QUESTION: Where does the factor π/12 in the molecular-flow conductance of a long tube come from?

I feed CH₄ into a vacuum chamber through a straight capillary with a bore of d = 0.5 mm and a length of L = 10 cm. Gas and capillary are at 295 K. The inlet pressure is 1 Pa, and I take the chamber pressure as zero. For diffuse reflection at the wall and L ≫ d, my notes give

C = (π/12) v̄ d³/L,

and they say this is the same as a transmission probability W = 4d/(3L), or as diffusion along the axis with D_K = d v̄/3. I can convert one form into another, but I cannot see why any of them is true. How is the factor derived? Is there a second way to reach it that would expose a slip in the first, and what does each way have to assume? I would also like the values for my capillary.

ANSWER

The first derivation below adds up the molecules that fly through one cross-section. The second follows a single molecule from wall hit to wall hit and treats its path as a random walk. Both contain the integral of cos²θ, where θ is the angle to the tube axis; the second also needs the mean duration of a flight.

CONVENTIONS AND COMMON PREMISES

The z axis runs along the tube from the inlet at z = 0 to the outlet at z = L. The cross-section has area A = πd²/4. The reservoirs at inlet and outlet hold gas of number density n₁ and n₂. The net number of molecules passing from inlet to outlet per unit time is Ṅ, and the conductance C is defined by

Ṅ = C (n₁ − n₂).

C is therefore a volume per unit time. With p = nkT at one temperature, the flow in pressure-volume units is C (p₁ − p₂).

The mean speed of the Maxwell distribution is v̄ = √(8kT/(πm)), where m is the molecular mass. A gas at rest with density n sends n v̄/4 molecules per unit area and time onto a surface. If a fraction W of the molecules entering one opening leaves through the other, then

C = (A v̄/4) W.

The same W applies in both directions, because the net flow must vanish when n₁ = n₂.

Both derivations use these premises:

(a) Molecules in the tube collide with the wall and not with each other.

(b) Reflection is diffuse. A molecule leaves from the point where it landed, in a direction independent of its arrival. The probability per unit solid angle is cos α/π, where α is the angle from the inward normal.

(c) The wall and both reservoirs have the same temperature T, and molecules leave the wall with the speeds of a Maxwellian flux at T.

(d) The tube is straight and uniform, the flow is steady, and the result is the leading term for d/L → 0.

DERIVATION 1: COUNT THE FLIGHTS THROUGH A CROSS-SECTION

Step 1. Describe the wall by a density.

Let the wall at position z emit n(z) v̄/4 molecules per unit area and time. This defines n(z). By premises (b) and (c), the molecules leaving that spot have the same velocity distribution as molecules coming out of a Maxwellian gas of density n(z).

Without collisions, the phase-space density stays constant along a trajectory (Liouville's theorem). So at any point inside the tube, the molecules moving in a given direction have the density n(z′)/(4π) per unit solid angle. Here z′ is the position where the ray, traced backwards, meets the wall.

Step 2. Find the profile.

Try a linear profile,

n(z) = n₁ − g z, with g = (n₁ − n₂)/L.

Let θ be the angle between the velocity and the +z axis, and φ the azimuth about that axis. If the backward ray covers a distance ρ measured within the cross-sectional plane, it starts at

z′ = z − ρ cot θ.

Now take a point on the wall. The rate at which molecules strike it is an average of n(z′) over the incoming directions. The weight of this average is the same for θ and π − θ, while cot θ changes sign. The shifts cancel, and the mean of n(z′) is n(z). The wall receives n(z) v̄/4 and emits n(z) v̄/4, so the linear profile is steady.

This argument holds for rays that start on the tube wall. At a fixed fraction of the length, the rays that come in through an opening lie within an angle of order d/L of the axis, and this range closes as d/L → 0. The end values n(0) = n₁ and n(L) = n₂ are taken here as an assumption.

Step 3. Write the net flow through a section.

Each direction contributes its density times the axial velocity. Averaging over speeds gives the factor v̄:

Ṅ = ∫dA ∫dΩ (v̄/4π) cos θ n(z − ρ cot θ), dΩ = sin θ dθ dφ.

Insert n(z − ρ cot θ) = n(z) + g ρ cot θ. The term with n(z) integrates to zero, since as many molecules of that uniform part go left as right. In the other term the product sin θ · cos θ · cot θ equals cos²θ:

Ṅ = (g v̄/4π) ∫dA ∫ρ dφ ∫₀^π cos²θ dθ.

The integrand is bounded, so the narrow range of rays from the openings adds nothing in the limit. The θ integral is π/2. Hence

Ṅ = (g v̄/8) K, K = ∫dA ∫₀^2π ρ dφ.

Step 4. Evaluate K with chords.

K is purely geometric: it is the distance from an interior point to the circle, integrated over all directions and all points. Exchange the order of integration and fix the direction φ first. The disc of radius a = d/2 is then cut into parallel chords. The chord at distance y from the centre has length

c = 2√(a² − y²).

Along this chord ρ runs from 0 to c, which contributes c²/2 = 2(a² − y²). Summing over the chords gives

∫ from −a to a of 2(a² − y²) dy = 8a³/3.

Every direction φ gives the same value, so

K = 2π · 8a³/3 = 16πa³/3 = 2πd³/3.

Step 5. Collect the factors.

Ṅ = (g v̄/8)(2πd³/3) = (π/12) v̄ d³ (n₁ − n₂)/L.

Comparison with the definition of C yields

C = (π/12) v̄ d³/L.

Dividing by A v̄/4 = πd² v̄/16 gives W = 4d/(3L).

DERIVATION 2: FOLLOW ONE MOLECULE AS A RANDOM WALKER

Step 1. Find the statistics of one flight.

Consider first a tube without ends. A molecule leaves the wall at angle θ to the axis. Measure φ now from the inward normal, within the cross-sectional plane, so that −π/2 < φ < π/2. The angle from the normal obeys cos α = sin θ cos φ. Multiplying cos α/π by the solid angle sin θ dθ dφ gives the probability

P(θ, φ) dθ dφ = (1/π) sin²θ cos φ dθ dφ.

Seen along the axis, the flight is a chord that starts on the circle at angle φ to the diameter. Its length is d cos φ. The full flight therefore has

path length ℓ = d cos φ / sin θ,
axial displacement ξ = d cos φ cot θ.

The averages follow by integration.

Mean path:
⟨ℓ⟩ = (d/π) ∫cos²φ dφ ∫sin θ dθ = (d/π)(π/2)(2) = d.

Mean displacement:
⟨ξ⟩ = 0, because cot θ is odd under θ → π − θ.

Mean square displacement:
⟨ξ²⟩ = (d²/π) ∫cos³φ dφ ∫cos²θ dθ = (d²/π)(4/3)(π/2) = 2d²/3.

Flights nearly along the axis, in either direction, are rare but contribute most strongly to ⟨ξ²⟩, while the frequent flights straight across the tube add almost nothing. The curves show the share of all flights and the share of ⟨ξ²⟩ per degree of θ, both integrated over φ, for a tube without ends and any diameter d.

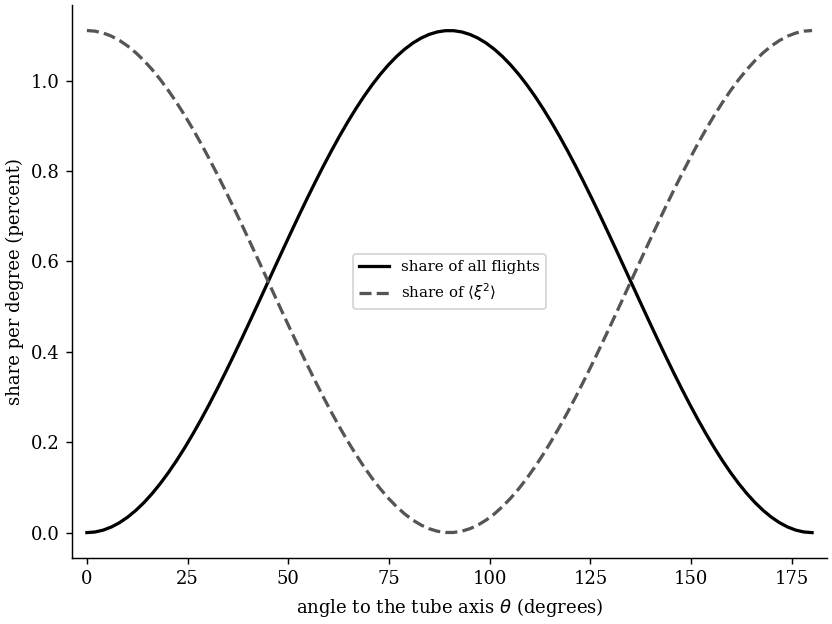

Step 2. Find the mean duration of a flight.

Let F(v) be the Maxwell distribution of speeds in the gas. Fast molecules are emitted more often, in proportion to v, so the speeds at emission follow v F(v)/v̄. For these,

⟨1/v⟩ = ∫ (1/v) v F(v)/v̄ dv = 1/v̄.

Speed and direction are independent. If the molecule spends no time on the wall, the mean time from one hit to the next is

τ = ⟨ℓ⟩⟨1/v⟩ = d/v̄.

Step 3. Obtain the diffusion coefficient.

The circle looks the same from each of its points, and the new direction is independent of the old one. The displacements ξ are thus independent and follow one distribution. Cross terms average to zero, and after N flights the mean square displacement is

⟨Z²⟩ = N · 2d²/3.

By the law of large numbers, the time taken divided by N tends to τ. The central limit theorem, in Anscombe's form for a random number of steps, then gives a Gaussian spread at long times t with variance (t/τ)(2d²/3). A diffusing particle has variance 2Dt, so

D_K = ⟨ξ²⟩/(2τ) = (2d²/3)/(2d/v̄) = d v̄/3.

Step 4. Attach the two reservoirs.

Let n(z) again be the density that corresponds to the rate of wall hits. The gas entering from the inlet reservoir has the same distribution as if the tube continued to the left with walls emitting at density n₁. The same holds at the outlet with n₂. So set n = n₁ for z < 0 and n = n₂ for z > L.

A jump by ξ is as likely as a jump by −ξ. The steady balance of wall hits for 0 < z < L is therefore

n(z) = ⟨n(z + ξ)⟩.

Apply this relation repeatedly until the walk leaves the tube. The outcome is

n(z) = n₁ P₁(z) + n₂ P₂(z),

where P₁ and P₂ are the probabilities that a walk starting at z leaves through the inlet or through the outlet.

The steps are independent and identically distributed, with zero mean and finite variance. By Donsker's theorem the walk, measured in units of L, becomes Brownian motion as d/L → 0. For Brownian motion P₁ = 1 − z/L and P₂ = z/L. The profile is linear, and its end values are n₁ and n₂.

Step 5. Write the diffusion current.

Fick's law with this gradient gives

Ṅ = −A D_K dn/dz = (πd²/4)(d v̄/3)(n₁ − n₂)/L,

and so

C = A D_K/L = (π/12) v̄ d³/L,

in agreement with derivation 1.

WHAT EACH ROUTE ASSUMES

Premises (a) to (d) stand behind both results. Beyond them, the routes differ in four points.

End values. Derivation 1 assumes that the wall density reaches n₁ and n₂ at the ends. Derivation 2 obtains this from the exit probabilities of the walk.

Time on the wall. Derivation 1 balances rates of arrival and departure in a steady state. It holds for any finite mean residence time, provided the molecule leaves from where it landed. Derivation 2 sets the residence time to zero when it writes τ = d/v̄.

Statistics. Derivation 2 needs independent flights, a finite ⟨ξ²⟩ and many wall hits during the passage. Derivation 1 uses no long-time limit of a walk. It needs the velocity distribution at one section, which Liouville's theorem supplies.

Shape of the bore. In derivation 1 the circle enters at step 4, through K. The formula Ṅ = (g v̄/8) K holds for any uniform cross-section, under the same premises. Derivation 2 uses the circle from its first step, since this makes all flights statistically alike.

One part of premise (c) can be relaxed in both routes. Suppose molecules keep their speed at the wall but still leave in random directions according to (b). A molecule of speed v then has flights of mean duration d/v and diffuses with d v/3. Each speed class has a linear profile between reservoir values that are Maxwellian, so the speeds stay Maxwellian along the tube. Averaging d v/3 over them gives d v̄/3 again.

VALUES FOR YOUR CAPILLARY

With m = 16.04 amu for CH₄ and T = 295 K:

mean speed v̄ = 624 m/s
transmission probability W = 0.00667
diffusion coefficient D_K = 1040 cm²/s
conductance C = 0.204 cm³/s

With p₁ = 1 Pa at the inlet and zero pressure in the chamber, the flow is

Ṅ = C p₁/(kT) = 5.01 × 10¹³ molecules per second.

The diffusion picture adds a time scale. In a tube without ends, the root-mean-square displacement reaches L after t = L²/(2D_K), which is 48.1 ms here.

Premise (a) can be checked with a hard-sphere model. For an assumed molecular diameter σ = 0.4 nm, the mean free path at the inlet is

λ = kT/(√2 π σ² p₁) = 5.73 mm.

In this model λ is more than ten times the mean flight d between wall hits. It grows towards the outlet, where the pressure is lower.

For other gases at the same temperature, C scales as 1/√m. A one-component gas with an assumed molecular mass of 29 amu, as a stand-in for air, gives

C = 12.1 d³/L litres per second, with d and L in cm.